\section*{Model and conventions}

I take $N$ spins $S_i\in\{-1,0,1\}$ with the infinite-range Blume--Capel Hamiltonian
\begin{equation}
H=D\sum_i S_i^2-\frac{J}{2N}\Bigl(\sum_i S_i\Bigr)^2 ,\qquad J>0,\quad D>0 .
\end{equation}
I want to find where the ordering transition stops being continuous, once at fixed temperature and once at fixed energy, and then to follow the caloric curve at $D/J=0.4625$.

Let $m=N^{-1}\sum_i S_i$ be the magnetisation and $q=N^{-1}\sum_i S_i^2$ the fraction of nonzero spins. With $\delta=D/J$, the energy per spin in units of $J$ is
\begin{equation}\label{eq:energy}
e=\delta q-\tfrac12 m^2 .
\end{equation}
Reversing all spins leaves $H$ unchanged, so I take $m\ge0$. I measure entropies per spin in units of $k_B$ and write $t=k_BT/J$ and $b=1/t$.

The microcanonical entropy $s(e)$ is $N^{-1}$ times the logarithm of the number of configurations in a thin shell about $e$, with $N\to\infty$ taken before the shell width goes to zero. The microcanonical temperature and the specific heat per spin are
\begin{equation}\label{eq:thermo}
b=\frac{ds}{de},\qquad c=\frac{de}{dt}=-\frac{b^2}{d^2s/de^2}.
\end{equation}
The caloric curve is $t(e)$. A tricritical point is the point at which a line of continuous transitions ends and the transition becomes discontinuous. A variable written as a subscript on a function denotes a partial derivative.

\section*{First route: counting and expanding the entropy}

\subsection*{Entropy at fixed energy and magnetisation}

A configuration with given $q$ and $m$ has $N(q+m)/2$ spins up, $N(q-m)/2$ spins down and $N(1-q)$ spins at zero. The number of such configurations is a multinomial coefficient, and Stirling's formula gives its logarithm per spin as
\begin{equation}\label{eq:sigma}
\sigma(q,m)=-(1-q)\ln(1-q)-\frac{q+m}{2}\ln\frac{q+m}{2}-\frac{q-m}{2}\ln\frac{q-m}{2}.
\end{equation}
The number of pairs $(q,m)$ grows as a power of $N$, so the largest term fixes the entropy of a shell. I put $x=e/\delta$ and $K=1/(2\delta)$, which turns \eqref{eq:energy} into $q=x+Km^2$. Then
\begin{equation}\label{eq:sem}
s(e,m)=\sigma(x+Km^2,m),\qquad s(e)=\max_m s(e,m).
\end{equation}

At fixed $q$ the expansion of \eqref{eq:sigma} in $m$ is
\begin{equation}
\sigma=\sigma_0(q)-\frac{m^2}{2q}-\frac{m^4}{12q^3}-\frac{m^6}{30q^5}+O(m^8),
\end{equation}
with $\sigma_0(q)=-(1-q)\ln(1-q)-q\ln(q/2)$. The derivatives of $\sigma_0$ that I need are
\begin{equation}
\sigma_0'(x)=L(x)\equiv\ln\frac{2(1-x)}{x},\qquad
\sigma_0''=-\frac{1}{x(1-x)},\qquad
\sigma_0'''=\frac{1-2x}{x^2(1-x)^2}.
\end{equation}
Inserting $q=x+Km^2$ and collecting powers of $m$, I obtain
\begin{equation}\label{eq:landau}
s(e,m)=\sigma_0(x)+Am^2+Bm^4+Cm^6+O(m^8),
\end{equation}
where
\begin{equation}\label{eq:AB}
A=KL-\frac{1}{2x},\qquad
B=-\frac{K^2}{2x(1-x)}+\frac{K}{2x^2}-\frac{1}{12x^3},
\end{equation}
\begin{equation}
C=\frac{K^3(1-2x)}{6x^2(1-x)^2}-\frac{K^2}{2x^3}+\frac{K}{4x^4}-\frac{1}{30x^5}.
\end{equation}
I take as a premise that the absolute maximum in \eqref{eq:sem} is either $m=0$ or the ordered maximum described by \eqref{eq:landau}, continued in $e$ and $\delta$.

\subsection*{The critical line}

The paramagnet, $m=0$, has entropy $\sigma_0(x)$ and hence inverse temperature $b=L/\delta=2KL$. Therefore $A=(b-1/x)/2$, and the paramagnet reaches its limit of stability, $A=0$, when its temperature equals $x$. The critical line is
\begin{equation}\label{eq:line}
t=x,\qquad \delta=xL(x)=t\ln\frac{2(1-t)}{t}.
\end{equation}
To describe motion along it I define $\lambda_0=1-(1-x)L$. On the line, where $K=1/(2xL)$,
\begin{equation}\label{eq:Ax}
\frac{d\delta}{dx}=-\frac{\lambda_0}{1-x},\qquad
A_x=-\frac{K}{x(1-x)}+\frac{1}{2x^2}=-\frac{\lambda_0}{2x^2(1-x)L},
\end{equation}
with $A_x$ taken at fixed $K$. For $0<x<2/3$ both $1-x$ and $L$ are positive and decreasing, so $\lambda_0$ increases and has a single zero, at $x_0=0.3165$. I work on the part $x_0<x<2/3$ of the line. There $\delta$ rises from zero to $\delta_0=0.46306$ as $x$ falls, and $A_x<0$, so the paramagnet is unstable on the low-energy side.

\subsection*{Where the line ends at fixed energy}

Putting $K=1/(2xL)$ into \eqref{eq:AB} gives
\begin{equation}\label{eq:G}
B=\frac{G(x)}{24x^3(1-x)L^2},\qquad G(x)=2(1-x)L(3-L)-3 .
\end{equation}
If $B<0$, a maximum at $m^2\simeq-A/(2B)$ grows continuously from zero as the energy falls through its critical value. If $B>0$, some $m\neq0$ already has more entropy than $m=0$ when $A=0$. By continuity it still does at slightly higher energy, where the paramagnet is locally stable, so order sets in with a jump. The microcanonical tricritical point is thus the zero of $G$.

On my part of the line $L<L(x_0)=1.463<3/2$, so
\begin{equation}
G'(x)=-2L(3-L)-\frac{2(3-2L)}{x}<0 .
\end{equation}
The end values are $G(x_0)=3-2L(x_0)>0$ and $G(2/3)=-3$. Hence there is one zero, and solving for it gives
\begin{equation}\label{eq:mic}
t_{\rm mic}=0.33034,\qquad \delta_{\rm mic}=0.46241.
\end{equation}

\subsection*{Where the line ends at fixed temperature}

The partition function is a sum of terms $\exp\{N[s(e,m)-be]\}$, so the canonical state maximises $\Psi=s(e,m)-be$ over both $e$ and $m$. Let $x$ now denote the paramagnetic value at the given temperature, $L(x)=b\delta$, and write $e/\delta=x+\eta$. The term linear in $\eta$ alone cancels, which leaves
\begin{equation}
\Psi=\Psi_0-\frac{\eta^2}{2x(1-x)}+Am^2+A_x\eta m^2+Bm^4+\dots
\end{equation}
The maximum over $\eta$ lies at $\eta=x(1-x)A_xm^2$ to leading order, so the omitted terms are of order $m^6$. Substituting, I find $\Psi=\Psi_0+Am^2+B_{\rm can}m^4+O(m^6)$ with
\begin{equation}\label{eq:Bcan}
B_{\rm can}=B+\tfrac12x(1-x)A_x^2=\frac{1-3x}{24x^3}.
\end{equation}
In the last step the terms containing $K$ cancel between $B$ and the square of $A_x$.

The coefficient of $m^2$ is the same $A$ as before, so both ensembles have the critical line \eqref{eq:line}. The quartic coefficient is larger at fixed temperature, because the energy is free to adjust to the magnetisation. It changes sign at
\begin{equation}\label{eq:can}
t_{\rm can}=\frac13,\qquad \delta_{\rm can}=\frac{\ln4}{3}=0.46210.
\end{equation}
At that point \eqref{eq:Bcan} gives $B=-\frac12x(1-x)A_x^2<0$. The microcanonical transition is therefore still continuous there, and $\delta_{\rm mic}>\delta_{\rm can}$.

\subsection*{Negative specific heat}

For $B<0$ and energies just below the critical one, inserting $m^2=-A/(2B)$ in \eqref{eq:landau} gives $s=\sigma_0-A^2/(4B)+O(A^3)$. As $A\to0$ its curvature tends to
\begin{equation}
\frac{d^2s}{dx^2}=-\frac{1}{x(1-x)}-\frac{A_x^2}{2B}=-\frac{1}{x(1-x)}\,\frac{B_{\rm can}}{B}.
\end{equation}
With \eqref{eq:thermo} and $b\delta=L$, the specific heats just above and just below the critical energy are
\begin{equation}\label{eq:c}
c_+=x(1-x)L^2,\qquad c_-=c_+\frac{B}{B_{\rm can}}=\frac{xG(x)}{1-3x}.
\end{equation}
For $\delta<\delta_{\rm can}$ both quartic coefficients are negative and $c_->0$. For $\delta_{\rm can}<\delta<\delta_{\rm mic}$ they have opposite signs, so $c_-<0$: the temperature of the ordered state falls as energy is added. The quantity $c_-$ diverges at the canonical tricritical point and vanishes at the microcanonical one.

\subsection*{The temperature jump}

At the point \eqref{eq:mic} the sixth-order coefficient is $C=-0.529$, which is negative. For $\delta$ slightly above $\delta_{\rm mic}$ the ordered maximum is as high as the paramagnetic one when $A+Bm^2+Cm^4=0$ and $A+2Bm^2+3Cm^4=0$. These conditions give
\begin{equation}
m_*^2=-\frac{B}{2C},\qquad A=\frac{B^2}{4C}.
\end{equation}
Since $B$ is of first order in $\delta-\delta_{\rm mic}$, the transition energy $e_*$ exceeds the critical energy by a second-order amount. To leading order I may therefore evaluate all coefficients on the critical line.

At a maximum over $m$ the inverse temperature is $\partial s(e,m)/\partial e$. Its values on the ordered and paramagnetic sides thus differ by $b_{\rm o}-b_{\rm p}\simeq A_xm_*^2/\delta$. With \eqref{eq:Ax} and $t\simeq x$ this becomes
\begin{equation}\label{eq:jump}
t_{\rm o}-t_{\rm p}\simeq\frac{\lambda_0B}{4(1-x)L\,\delta\,|C|}>0 .
\end{equation}
The temperature drops as the energy rises through $e_*$, and the drop opens linearly in $\delta-\delta_{\rm mic}$.

The value $\delta=0.4625$ lies between $\delta_{\rm mic}$ and $\delta_0$. The critical line has $x=0.329321$ there, with $B=0.00511$ and $C=-0.515$, and \eqref{eq:jump} gives $0.000331$. To obtain the jump without truncating the series, I differentiate \eqref{eq:sem} directly:
\begin{equation}\label{eq:full}
s_e=\frac1\delta\ln\frac{2(1-q)}{\sqrt{q^2-m^2}},\qquad
s_m=m\,s_e-\mathrm{artanh}\frac mq .
\end{equation}
Solving $s_m=0$ together with $s(e,m)=\sigma_0(x)$ numerically, I find $e_*=0.152330$ and $m_*=0.0681$. The two temperatures at this energy are
\begin{equation}\label{eq:num1}
t_{\rm o}=0.329700,\qquad t_{\rm p}=0.329364,\qquad t_{\rm o}-t_{\rm p}=0.000336.
\end{equation}
Along the ordered maximum $dm/de=-s_{em}/s_{mm}$, so the curvature of the entropy is $s_{ee}-s_{em}^2/s_{mm}$. By \eqref{eq:thermo} the specific heat just below $e_*$ is then $c=-0.114$, which is negative.

\section*{Second route: generating function and turning points}

\subsection*{One function for both ensembles}

I now start again from the Hamiltonian, without counting configurations or expanding the entropy. The plan is to solve for the curve of stationary states and to read stability from the directions in which temperature and energy change along it.

A single spin with weight $\exp(-aS^2+hS)$ has the generating function and moments
\begin{equation}\label{eq:z}
z=1+2e^{-a}\cosh h,\qquad m=\frac{2e^{-a}\sinh h}{z},\qquad q=\frac{2e^{-a}\cosh h}{z},
\end{equation}
where $e$ raised to a power denotes the exponential. At fixed magnetisation the interaction contributes the constant factor $\exp(Nbm^2/2)$ to the Boltzmann weight. The remaining factor is that of independent spins with $a=b\delta$. By Cram\'er's theorem for sums of independent, identically distributed bounded variables, the partition function at fixed $m$ is $\exp(-N\phi)$ to exponential order, with
\begin{equation}\label{eq:phi}
\phi(b,m)=-\tfrac12bm^2+\max_h\,[\,hm-\ln z(b\delta,h)\,].
\end{equation}
The maximising $h$ is the one that satisfies \eqref{eq:z}. The canonical state minimises $\phi$ over $m$.

The same theorem, applied to the pair $(S^2,S)$, makes the entropy a concave function of $q$ and $m$. At fixed $m$ the energy is linear in $q$, so the entropy is concave in $e$ and the Legendre transform can be inverted:
\begin{equation}\label{eq:minmax}
s(e,m)=\min_b\,[\,be-\phi(b,m)\,],\qquad s(e)=\max_m\min_b\,[\,be-\phi(b,m)\,].
\end{equation}
The minimum requires $e=\phi_b$, and at the minimum $s_e=b$ and $s_m=-\phi_m$. The two ensembles therefore have the same stationary states, those with $\phi_m=h-bm=0$.

They differ in the test of stability. At fixed $e$ the minimising $b$ varies with $m$ as $-\phi_{bm}/\phi_{bb}$, which gives
\begin{equation}\label{eq:smm}
s_{mm}=-\phi_{mm}+\frac{\phi_{bm}^2}{\phi_{bb}}.
\end{equation}
A state is locally stable at fixed temperature if $\phi_{mm}>0$, and at fixed energy if $s_{mm}<0$.

To evaluate these derivatives I put $\chi=q-m^2$ and differentiate \eqref{eq:z}:
\begin{equation}\label{eq:diffs}
dm=\chi\,dh-m(1-q)\,da,\qquad dq=m(1-q)\,dh-q(1-q)\,da .
\end{equation}
From $\phi_m=h-bm$ and $\phi_b=\delta q-m^2/2$ it follows that
\begin{equation}\label{eq:hess}
\phi_{mm}=\frac1\chi-b,\quad
\phi_{bm}=-\frac m\chi\,[\chi-\delta(1-q)],\quad
\phi_{bb}=-\frac{\delta^2(1-q)(q^2-m^2)}{\chi}.
\end{equation}
For $0\le m<q<1$ we have $\phi_{bb}<0$. By \eqref{eq:smm}, a state that is locally stable at fixed temperature is then locally stable at fixed energy too.

For the paramagnet $\phi_{bm}=0$, so the two tests coincide. Its stability is lost in both ensembles when $bq=1$, that is, at the inverse temperature $b_0$ given by
\begin{equation}\label{eq:b0}
\tfrac12\exp(b_0\delta)=b_0-1 .
\end{equation}
With $x=1/b_0$ this reads $\delta=xL(x)$, where $L=\ln[2(1-x)/x]$. I have recovered the common critical line.

\subsection*{The ordered branch in closed form}

For ordered states I use $h>0$ as the parameter. The condition $h=bm$ and the ratio $q/m=\coth h$ from \eqref{eq:z} give
\begin{equation}\label{eq:param}
m=\frac hb,\qquad q=\frac{h\coth h}{b},\qquad e=\frac{\delta\,h\coth h}{b}-\frac{h^2}{2b^2}.
\end{equation}
The expression for $m$ in \eqref{eq:z} becomes an equation for $b$:
\begin{equation}\label{eq:branch}
\tfrac12\exp(b\delta)=b\,\frac{\sinh h}{h}-\cosh h .
\end{equation}
In terms of $y=b-h\coth h=b(1-q)$ the right side is $y\sinh h/h$. The equation then fixes the product $-\delta y\exp(-\delta y)$, and Lambert's function, defined by $W(v)\exp W(v)=v$, solves it:
\begin{equation}\label{eq:W}
b(h)=h\coth h-\frac1\delta\,W\!\left(-\frac{\delta h\exp(\delta h\coth h)}{2\sinh h}\right).
\end{equation}
I take the principal branch, $W>-1$, on which
\begin{equation}
\lambda\equiv1-b\delta(1-q)=1+W>0 .
\end{equation}
As $h\to0$, \eqref{eq:branch} reduces to \eqref{eq:b0} and $\lambda$ tends to $\lambda_0=1-\delta(b_0-1)=1-(1-x)L$. This ordered branch therefore starts on the part of the critical line with $\lambda_0>0$. There the paramagnetic value $\phi_{mm}=1+\frac12\exp(b\delta)-b$ has slope $-\lambda_0$ in $b$, so the paramagnet is stable on the hot side.

\subsection*{Stability from the slopes}

Let a prime now denote $d/dh$ along the branch. Differentiating $h=bm$ gives $1=b'm+bm'$, and \eqref{eq:diffs} gives $m'=\chi-\delta m(1-q)b'$. Solving this pair and comparing with \eqref{eq:hess}, I find
\begin{equation}\label{eq:bprime}
b'=\frac{1-b\chi}{m\lambda}=\frac{\chi\,\phi_{mm}}{m\lambda},\qquad
m'=\frac{\chi-\delta(1-q)}{\lambda}=-\frac{\chi\,\phi_{bm}}{m\lambda}.
\end{equation}
Because $e=\phi_b$, its slope is $e'=\phi_{bb}b'+\phi_{bm}m'$. With \eqref{eq:smm} this becomes
\begin{equation}\label{eq:eprime}
e'=-\frac{\chi\,\phi_{bb}}{m\lambda}\,s_{mm}=\frac{\delta^2(1-q)(q^2-m^2)}{m\lambda}\,s_{mm}.
\end{equation}
The factors multiplying $\phi_{mm}$ in $b'$ and $s_{mm}$ in $e'$ are positive. An ordered state is thus locally stable at fixed temperature where $b'>0$, and at fixed energy where $e'<0$. Its specific heat is
\begin{equation}\label{eq:cbranch}
c=-b^2\,\frac{e'}{b'} .
\end{equation}
Where $e'<0$ and $b'<0$, the state is stable at fixed energy, unstable at fixed temperature, and has $c<0$.

\subsection*{The two tricritical points}

Near the start of the branch I write $b=b_0+b_1h^2+\dots$ and $e=\delta/b_0+e_1h^2+\dots$. The terms of order $h^2$ in \eqref{eq:branch} give $\delta(b_0-1)b_1=b_1+b_0/6-1/2$, so
\begin{equation}\label{eq:b1}
b_1=\frac{3-b_0}{6\lambda_0}.
\end{equation}
For $b_0<3$ the branch leaves towards lower temperature and is stable, so it takes over continuously from the paramagnet. For $b_0>3$ it leaves towards higher temperature and is unstable. No stable state of small $m$ then exists just below the critical temperature, and the magnetisation must jump. The canonical tricritical point is $b_0=3$, where \eqref{eq:b0} gives $\delta=(\ln4)/3$, as in \eqref{eq:can}.

The terms of order $h^2$ in \eqref{eq:param} give
\begin{equation}
e_1=\frac{\delta}{3b_0}-\frac{\delta b_1}{b_0^2}-\frac{1}{2b_0^2}
=\frac{x^2}{6\lambda_0}\bigl[(2L-3)\lambda_0-L(3x-1)\bigr].
\end{equation}
With $\lambda_0=1-(1-x)L$ the bracket multiplies out to $2(1-x)L(3-L)-3$, so
\begin{equation}\label{eq:e1}
e_1=\frac{x^2\,G(x)}{6\lambda_0}.
\end{equation}
For $e_1<0$ the branch leaves towards lower energy and is stable at fixed energy. For $e_1>0$ it leaves towards higher energy and is unstable. The microcanonical tricritical point is again the zero of $G$, which is \eqref{eq:mic}.

Finally, the limit $h\to0$ of \eqref{eq:cbranch} is $-b_0^2e_1/b_1=xG/(1-3x)$, in agreement with \eqref{eq:c}. Between the two tricritical points $b_1$ and $e_1$ are both negative, and so is the specific heat.

\subsection*{The caloric curve at $D/J=0.4625$}

On the branch, \eqref{eq:branch} gives $z=2b\exp(-b\delta)\sinh h/h$. The entropy from \eqref{eq:minmax} is $\ln z+b\delta q-hm$, or
\begin{equation}\label{eq:so}
s_{\rm o}(h)=\ln\frac{2b\sinh h}{h}-b\delta+\delta h\coth h-\frac{h^2}{b}.
\end{equation}
The paramagnet of the same energy has $q=e/\delta$. By \eqref{eq:z} and \eqref{eq:minmax} its inverse temperature and entropy are
\begin{equation}
b_{\rm p}=\frac{L(e/\delta)}{\delta},\qquad s_{\rm p}=\ln[1+2\exp(-b_{\rm p}\delta)]+b_{\rm p}e .
\end{equation}
The microcanonical transition is the root $h_*$ of $s_{\rm o}=s_{\rm p}$. The canonical transition is the root $h_k$ at which the two states have equal $\phi$ at equal $b$:
\begin{equation}\label{eq:coex}
\ln\frac{2b\sinh h}{h}-b\delta-\frac{h^2}{2b}=\ln[1+2\exp(-b\delta)].
\end{equation}

At $\delta=0.4625$ the branch starts with $b_1=-0.1049$ and $e_1=0.00180$, so it is at first unstable in both ensembles. The energy passes through a maximum at $h_e$, beyond which the branch is stable at fixed energy. The temperature passes through a maximum at a larger value $h_b$, beyond which it is stable at fixed temperature as well. Solving for the four points with \eqref{eq:W}, I obtain:

\begin{center}
\begin{tabular}{lcccc}
point on the ordered branch & $h$ & $m$ & $e$ & $t$\\
\hline
start, on the critical line & 0 & 0 & 0.152311 & 0.329321\\
energy maximum, $h_e$ & 0.1679 & 0.0553 & 0.152335 & 0.329593\\
microcanonical transition, $h_*$ & 0.2066 & 0.0681 & 0.152330 & 0.329700\\
temperature maximum, $h_b$ & 0.3890 & 0.1284 & 0.152015 & 0.330018\\
canonical transition, $h_k$ & 0.4860 & 0.1603 & 0.151548 & 0.329887
\end{tabular}
\end{center}

The order is $h_e<h_*<h_b<h_k$, so the ordered state at $h_*$ is stable at fixed energy and unstable at fixed temperature.

I can now read off the microcanonical caloric curve in the direction of rising energy, which is that of falling $h$. The temperature rises to $t=0.330018$ at $e=0.152015$. It then falls, with negative specific heat, to $t_{\rm o}=0.329700$ at $e_*=0.152330$, where \eqref{eq:cbranch} gives $c=-0.114$. At $e_*$ the magnetisation drops from $0.0681$ to zero and the temperature drops by $0.000336$ to $t_{\rm p}=0.329364$. Above $e_*$ the temperature rises again along the paramagnetic curve. These values agree with \eqref{eq:num1}.

The canonical ensemble instead has a first-order transition at $t=0.329887$. Its energy jumps from $0.151548$ to $0.152557$, a latent heat of $0.001009\,J$ per spin. This interval contains both the stretch of negative specific heat and the temperature jump. No homogeneous canonical equilibrium state at this $\delta$ has an energy inside it, so the two ensembles are inequivalent there.

The energy $e$ runs across this interval in the figure, which shows the temperature at $\delta=0.4625$: the solid line is the canonical result, with its flat stretch at $t=0.329887$, and the points are microcanonical states calculated between the ends of that stretch. The ordered states pass through a maximum of $t$ and then cool as energy is added, reaching $t_{\rm o}=0.329700$ at $e_*$. There the temperature drops discontinuously to $t_{\rm p}=0.329364$, from which the paramagnet warms until it rejoins the canonical curve.

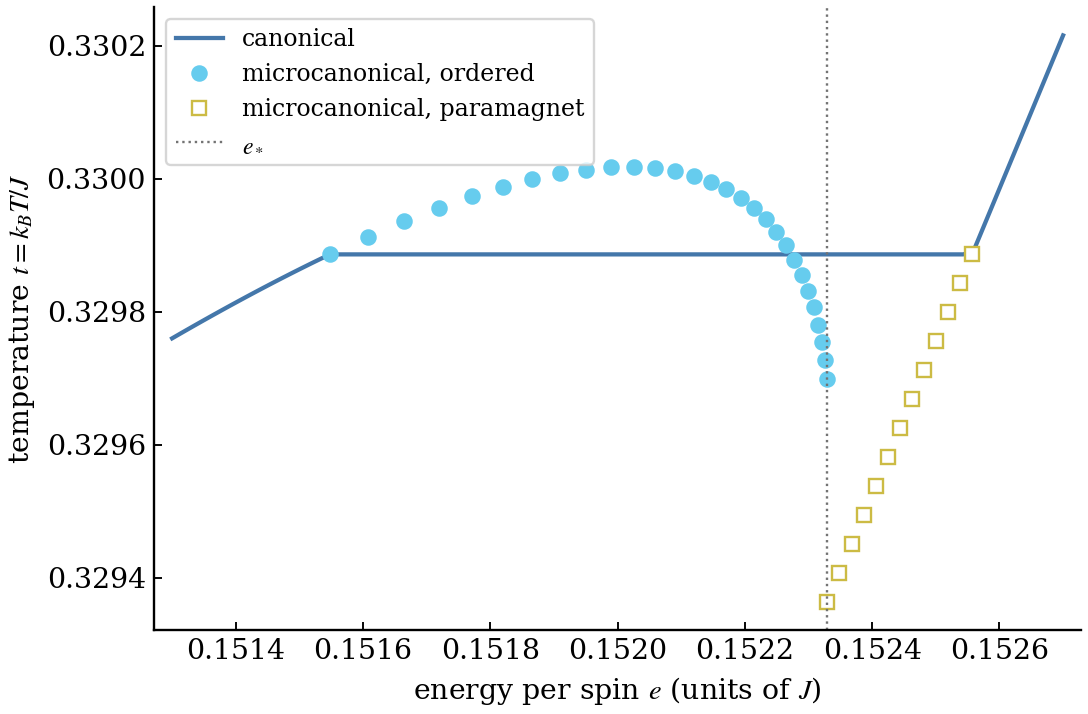

\section*{What each route assumes}

\paragraph{Both routes.}
Every pair of spins has the same coupling, scaled by $1/N$, and there is no external field. The energy is then the function \eqref{eq:energy} of $q$ and $m$, and it is even in $m$. The limit $N\to\infty$ is taken first, so that sums over $q$ and $m$ are replaced by their largest terms. The microcanonical temperature is defined by \eqref{eq:thermo}, with one-sided derivatives at $e_*$. The statements about the transition refer to the part of the critical line with $\lambda_0>0$, which covers $0<\delta<\delta_0$ and contains both tricritical points.

\paragraph{The first route.}
Stirling's formula is applied to all three populations, which requires $m<q<1$. The series \eqref{eq:landau} is used for $m\to0$ at fixed $x$ between zero and one. The specific heat \eqref{eq:c} is a limit at the critical energy and requires $B<0$ and $B_{\rm can}\neq0$. The jump formula \eqref{eq:jump} is the leading order in $\delta-\delta_{\rm mic}$ and requires $C<0$, whereas the values \eqref{eq:num1} come from the untruncated entropy.

A series about $m=0$ does not compare distant maxima, so this route rests on the premise that none lies higher, for $s(e,m)$ and likewise for $\Psi$. I checked the premise for $s(e,m)$ by evaluating \eqref{eq:sem} on a grid spanning the allowed interval of $m$. I did so at the microcanonical tricritical point, and for $\delta=0.4625$ at $e_*$ and at the energy of the temperature maximum. No grid point lies above the maximum I used.

\paragraph{The second route.}
Cram\'er's theorem applies because the spins are bounded, and are independent and identically distributed once the factor depending on $m$ has been taken out. The inversion \eqref{eq:minmax} uses concavity of the entropy in $e$ at fixed $m$; it does not assume that $s(e)$ is concave. The slope criteria \eqref{eq:bprime} and \eqref{eq:eprime} require $0<m<q<1$ and $\lambda>0$. They hold at finite $m$, and an expansion enters through $b_1$ and $e_1$, which locate the tricritical points.

These criteria are local. At fixed temperature I can complete them by expanding the right side of \eqref{eq:branch}:
\begin{equation}
b\,\frac{\sinh h}{h}-\cosh h=\sum_{n=0}^{\infty}\Bigl(\frac{b}{2n+1}-1\Bigr)\frac{h^{2n}}{(2n)!}.
\end{equation}
For $b\le3$ this decreases with $h$, so there is at most one ordered solution. For $3<b<5$ it is strictly concave in $h^2$, so there are at most two. At the canonical transition for $\delta=0.4625$ the value of $b$ lies between $b(h_b)$ and $b_0$, so the principal branch supplies two solutions, one on each side of $h_b$. The comparison \eqref{eq:coex} therefore omits no competing state.

At fixed energy I assume that the absolute maximum of the entropy lies on the paramagnet or on the principal branch of \eqref{eq:W}, and not on the second real branch, where $\lambda<0$. This is the counterpart of the first route's premise about distant maxima, and the same grid evaluations test it at the three points named above.